# LEPS integrals and the symmetric collinear barrier

## Statement

**Premises.** Three identical atoms A lie on a line, with neighbour distances $r_1,r_2$ and end-to-end distance $r_3=r_1+r_2$. Every pair has the same Morse parameters $D,b,r_e>0$ and the same Sato parameter $S$, with $0\le S<1$. Energies are potential energies, with zero at three separated atoms. For a pair at distance $r$ put $u=e^{-b(r-r_e)}$. The LEPS (London–Eyring–Polanyi–Sato) surface is defined by

$$V=\frac{1}{1+S}\left[Q_1+Q_2+Q_3-\sqrt{\tfrac12\left[(J_1-J_2)^2+(J_2-J_3)^2+(J_3-J_1)^2\right]}\,\right],$$

where $Q_i=Q(r_i)$ and $J_i=J(r_i)$ are fixed by a Morse and an anti-Morse curve:

$$\frac{Q+J}{1+S}=D(u^2-2u),\qquad \frac{Q-J}{1-S}=\frac D2(u^2+2u).$$

**Results.**

1. The integrals are
$$Q=\frac D4\left[(3+S)u^2-(2+6S)u\right],\qquad J=\frac D4\left[(1+3S)u^2-(6+2S)u\right].$$

2. For $r_1=r_2=r$ the energy is
$$V(r)=\frac{2Q(r)+Q(2r)-|J(r)-J(2r)|}{1+S}.$$

3. On $r\ge r_e$ this function has one minimum, at $r^\ddagger>r_e$. It is a stationary point of the collinear surface, at the height $E^\ddagger=V(r^\ddagger)+D$ above separated A + A$_2$.

4. Let $\kappa$ be the curvature of $V$ along $x=(r_1-r_2)/2$ at that point. If $\kappa<0$ the point is a saddle and $E^\ddagger$ is its barrier height. If $\kappa>0$ the point is a local minimum and $E^\ddagger$ is not a barrier height.

The problems below prove these statements in order and then apply them to a model of the Na + Na$_2$ exchange.

## Problem 1. The two integrals

Find $Q$ and $J$ from the Morse and anti-Morse conditions.

**Solution.** The answer is result 1. Half the sum of the two conditions gives

$$Q=\frac D4\left[2(1+S)(u^2-2u)+(1-S)(u^2+2u)\right].$$

The coefficient of $u^2$ in the bracket is $2+2S+1-S=3+S$. That of $u$ is $-4-4S+2-2S=-(2+6S)$.

Half the difference gives

$$J=\frac D4\left[2(1+S)(u^2-2u)-(1-S)(u^2+2u)\right].$$

Here the coefficients are $2+2S-1+S=1+3S$ and $-4-4S-2+2S=-(6+2S)$. ∎

## Problem 2. Reactant energy and symmetric line

Show that separated A + A$_2$ has the minimum energy $-D$. Then reduce $V$ on the line $r_1=r_2=r$, and settle the sign inside the modulus for $r\ge r_e$.

**Solution.** The reactant energy is $-D$, the symmetric energy is result 2, and $J(r)<J(2r)$ for $r\ge r_e$. Hence on that range

$$V(r)=\frac{2Q(r)+J(r)}{1+S}+\frac{Q(2r)-J(2r)}{1+S}.$$

*Reactants.* As $r_2,r_3\to\infty$, the integrals of pairs 2 and 3 vanish and the square root becomes $|J_1|$. Thus $V\to(Q_1-|J_1|)/(1+S)$. Where $J_1\le0$, this is the Morse curve. Where $J_1>0$, it is $(1-S)/(1+S)$ times the anti-Morse curve, which is positive. At $r_1=r_e$ one has $u=1$ and $J_1=D(S-5)/4<0$, so the Morse minimum $-D$ is attained and is the lowest value.

*Symmetric line.* With $J_1=J_2=J(r)$ and $J_3=J(2r)$, the radicand is $\tfrac12\cdot2[J(r)-J(2r)]^2$. Its root is $|J(r)-J(2r)|$, which proves result 2.

*Sign.* Let $k=e^{-br_e}$ and let $w$ be the value of the exponential at distance $2r$. Then

$$w=e^{-b(2r-r_e)}=k\,u^2 .$$

Factorising the difference of the exchange integrals gives

$$\Delta\equiv J(2r)-J(r)=\frac D4(u-w)\left[(6+2S)-(1+3S)(u+w)\right].$$

For $r\ge r_e$ we have $0<u\le1$ and $0<k<1$, so $w<u$ and $u+w<2$. Since $S<1$, also $6+2S>2(1+3S)$. Both factors are positive, so $\Delta>0$ and $-|J(r)-J(2r)|=J(r)-J(2r)$. ∎

## Problem 3. The minimum on the symmetric line

Show that $V(r)$ has one minimum on $r\ge r_e$. Find its position and its energy in closed form.

**Solution.** Define

$$p=4(1-S)k^2,\qquad q=7+5S+4(1-S)k,\qquad s=5+7S.$$

The minimum lies at the positive root $u^\ddagger$ of $pu^3+qu-s=0$:

$$u^\ddagger=2\sqrt{\frac{q}{3p}}\,\sinh\left[\frac13\operatorname{arsinh}\left(\frac{3s}{2q}\sqrt{\frac{3p}{q}}\right)\right],\qquad r^\ddagger=r_e-\frac{\ln u^\ddagger}{b},$$

$$E^\ddagger=D\left[1-\frac{u^\ddagger(3s-q\,u^\ddagger)}{8(1+S)}\right].$$

*Polynomial form.* From Problem 1,

$$2Q(r)+J(r)=\frac D4\left[(7+5S)u^2-(10+14S)u\right].$$

The end pair contributes $Q(2r)-J(2r)=(1-S)\frac D2(w^2+2w)$ with $w=ku^2$. Therefore

$$V=\frac{D}{4(1+S)}P(u),\qquad P(u)=\frac p2u^4+qu^2-2su .$$

*One minimum.* The derivatives are $P'=2(pu^3+qu-s)$ and $P''=2(3pu^2+q)>0$. The cubic $pu^3+qu-s$ rises strictly from $-s<0$ at $u=0$ without bound, so it has one positive root. At the root $qu^\ddagger<s$, hence

$$u^\ddagger<\frac sq<\frac{5+7S}{7+5S}<1 .$$

The root thus lies in the range $0<u\le1$ and $r^\ddagger>r_e$. Since $du/dr=-bu\ne0$, stationary points in $u$ and in $r$ coincide, and there $d^2V/dr^2=b^2u^2\,d^2V/du^2>0$.

*Root.* Put $u=2\sqrt{q/(3p)}\,\sinh\theta$. With $4\sinh^3\theta+3\sinh\theta=\sinh3\theta$, the cubic becomes

$$\sinh3\theta=\frac{3s}{2q}\sqrt{\frac{3p}{q}},$$

which gives the stated $u^\ddagger$.

*Energy.* At the root $pu^4=su-qu^2$. Substitution into $P$ gives $P=\tfrac12qu^2-\tfrac32su=-\tfrac12u(3s-qu)$. Adding $D$ to $V$ gives $E^\ddagger$. ∎

## Problem 4. Saddle or well

Show that the minimum of Problem 3 is a stationary point of the two-dimensional collinear surface. Find the curvature that decides its nature.

**Solution.** Use $r=(r_1+r_2)/2$ and $x=(r_1-r_2)/2$. The curvature at the point, with primes for $d/dr$, is

$$\kappa=\frac{\partial^2V}{\partial x^2}=\frac{1}{1+S}\left[2Q''+J''-\frac{3J'^2}{\Delta}\right].$$

In terms of $u=u^\ddagger$ and $w=ku^2$ it reads

$$\kappa=\frac{Db^2}{1+S}\left\{(7+5S)u^2-\frac{su}{2}-\frac{3u^2\left[3+S-(1+3S)u\right]^2}{(u-w)\left[6+2S-(1+3S)(u+w)\right]}\right\}.$$

*Stationarity.* Exchanging the two end atoms maps $x$ to $-x$ and leaves $V$ unchanged. The square root equals $\Delta>0$ at $x=0$, so $V$ is smooth there. An even smooth function has $\partial V/\partial x=0$ and $\partial^2V/\partial r\,\partial x=0$ at $x=0$. The derivative along $r$ vanishes by Problem 3, where the curvature along $r$ was found positive. The sign of $\kappa$ therefore decides: negative for a saddle, positive for a local minimum.

*Curvature.* At fixed $r$ the end distance $r_3=2r$ does not change. To second order,

$$J_{1,2}=J\pm J'x+\tfrac12J''x^2,\qquad J_3=J+\Delta .$$

Inserting these into the radicand gives

$$\tfrac12\left[4J'^2x^2+2\Delta^2-2\Delta J''x^2+2J'^2x^2\right]=\Delta^2+(3J'^2-\Delta J'')x^2 .$$

Its square root is $\Delta+\tfrac12(3J'^2/\Delta-J'')x^2$ to the same order. The Coulomb integrals add $Q_1+Q_2=2Q+Q''x^2$. Collecting the terms in $x^2$ and doubling the coefficient gives $\kappa$.

*Explicit form.* Each derivative of $u^n$ brings a factor $-nb$. Hence

$$2Q''+J''=Db^2\left[(7+5S)u^2-\tfrac12su\right],\qquad J'=\frac{bD}{2}u\left[3+S-(1+3S)u\right].$$

With $\Delta$ from Problem 2 the explicit form follows. ∎

## Problem 5. A model of Na + Na$_2$

Model the exchange Na + Na$_2$ → Na$_2$ + Na by the assumed parameters $D=$ 0.75 eV, $b=$ 0.85 Å$^{-1}$, $r_e=$ 3.1 Å and $S=$ 0.05. Find the symmetric stationary point, its nature and its height.

**Solution.** In this model the point is a saddle at $r^\ddagger=$ 3.50 Å, with the barrier height $E^\ddagger=$ 71.0 meV.

The parameters give $k=e^{-br_e}=$ 0.07172. The coefficients of the cubic are then

- $p=$ 0.01955
- $q=$ 7.523
- $s=$ 5.350

The closed form of Problem 3 yields $u^\ddagger=$ 0.7103, and with it $r^\ddagger$. The energy at the point is $V(r^\ddagger)=$ −0.6790 eV. Adding $D$ gives the height above separated Na + Na$_2$.

The curvature formula of Problem 4 gives $\kappa=$ −0.195 eV Å$^{-2}$. Its negative sign makes the point a saddle: the energy falls towards both arrangements, Na + Na$_2$ and Na$_2$ + Na, as $x$ leaves zero. ∎

## Problem 6. The same model with other Sato parameters

Keep $D$, $b$ and $r_e$ of Problem 5 and take in addition the assumed values $S=$ 0.10, 0.15 and 0.20. For which of them is $E^\ddagger$ a barrier height?

**Solution.** It is a barrier height for $S=$ 0.05 and 0.10, and not for $S=$ 0.15 and 0.20.

| $S$ | $r^\ddagger$ / Å | $E^\ddagger$ / meV | $\kappa$ / (eV Å$^{-2}$) | Stationary point |
|---|---|---|---|---|
| 0.05 | 3.50 | 71.0 | −0.195 | saddle |
| 0.10 | 3.46 | 36.6 | −0.0556 | saddle |
| 0.15 | 3.43 | 3.9 | 0.0826 | local minimum |
| 0.20 | 3.40 | -27.2 | 0.218 | local minimum |

The entries follow from the formulas of Problems 3 and 4. Between the second and third rows $\kappa$ passes through zero at $S=$ 0.120. Between the third and fourth rows $E^\ddagger$ passes through zero at $S=$ 0.156.

The Sato parameter $S$ runs from 0.05 to 0.20 in the plot of the height $E^\ddagger$ and of the curvature as the energy $\kappa/b^2$, with $D=$ 0.75 eV, $b=$ 0.85 Å$^{-1}$ and $r_e=$ 3.1 Å held fixed. The height falls and the curvature rises with $S$, and $\kappa$ changes sign first. Between the two marked zeros both quantities are positive, so the stationary point is a local minimum although it lies above the reactants.

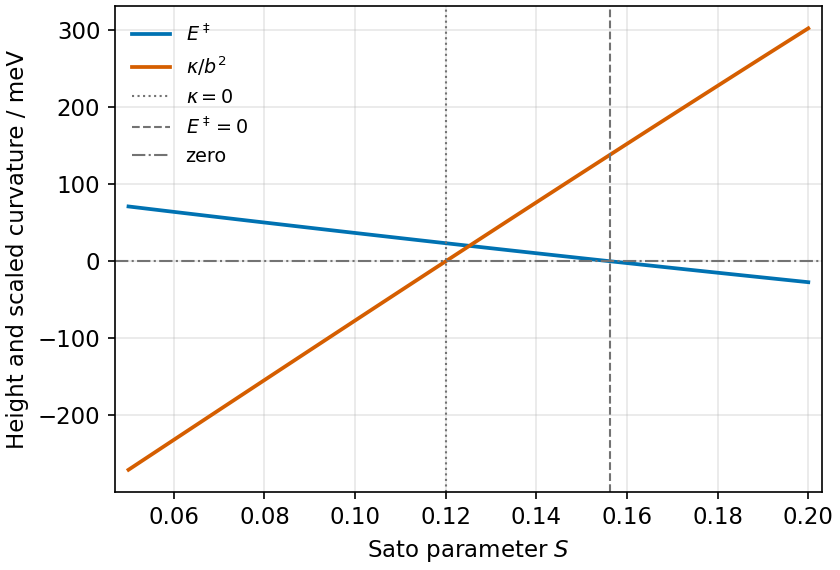

At $S=$ 0.15 the height $E^\ddagger$ is positive although the point is a local minimum. A continuous collinear path from reactants to products must cross $r_1=r_2$, because $r_1-r_2$ changes sign. Consider the paths that cross at $r\ge r_e$:

- A path that crosses at $r\ne r^\ddagger$ has an energy above $V(r^\ddagger)$ there, by Problem 3.
- A path that crosses at $r^\ddagger$ must climb out of a strict local minimum, so it also rises above $V(r^\ddagger)$.

The highest energy on each of these paths, measured from the reactants, therefore exceeds $E^\ddagger$. The sign of $\kappa$, and not that of $E^\ddagger$, decides whether the symmetric point is the saddle. ∎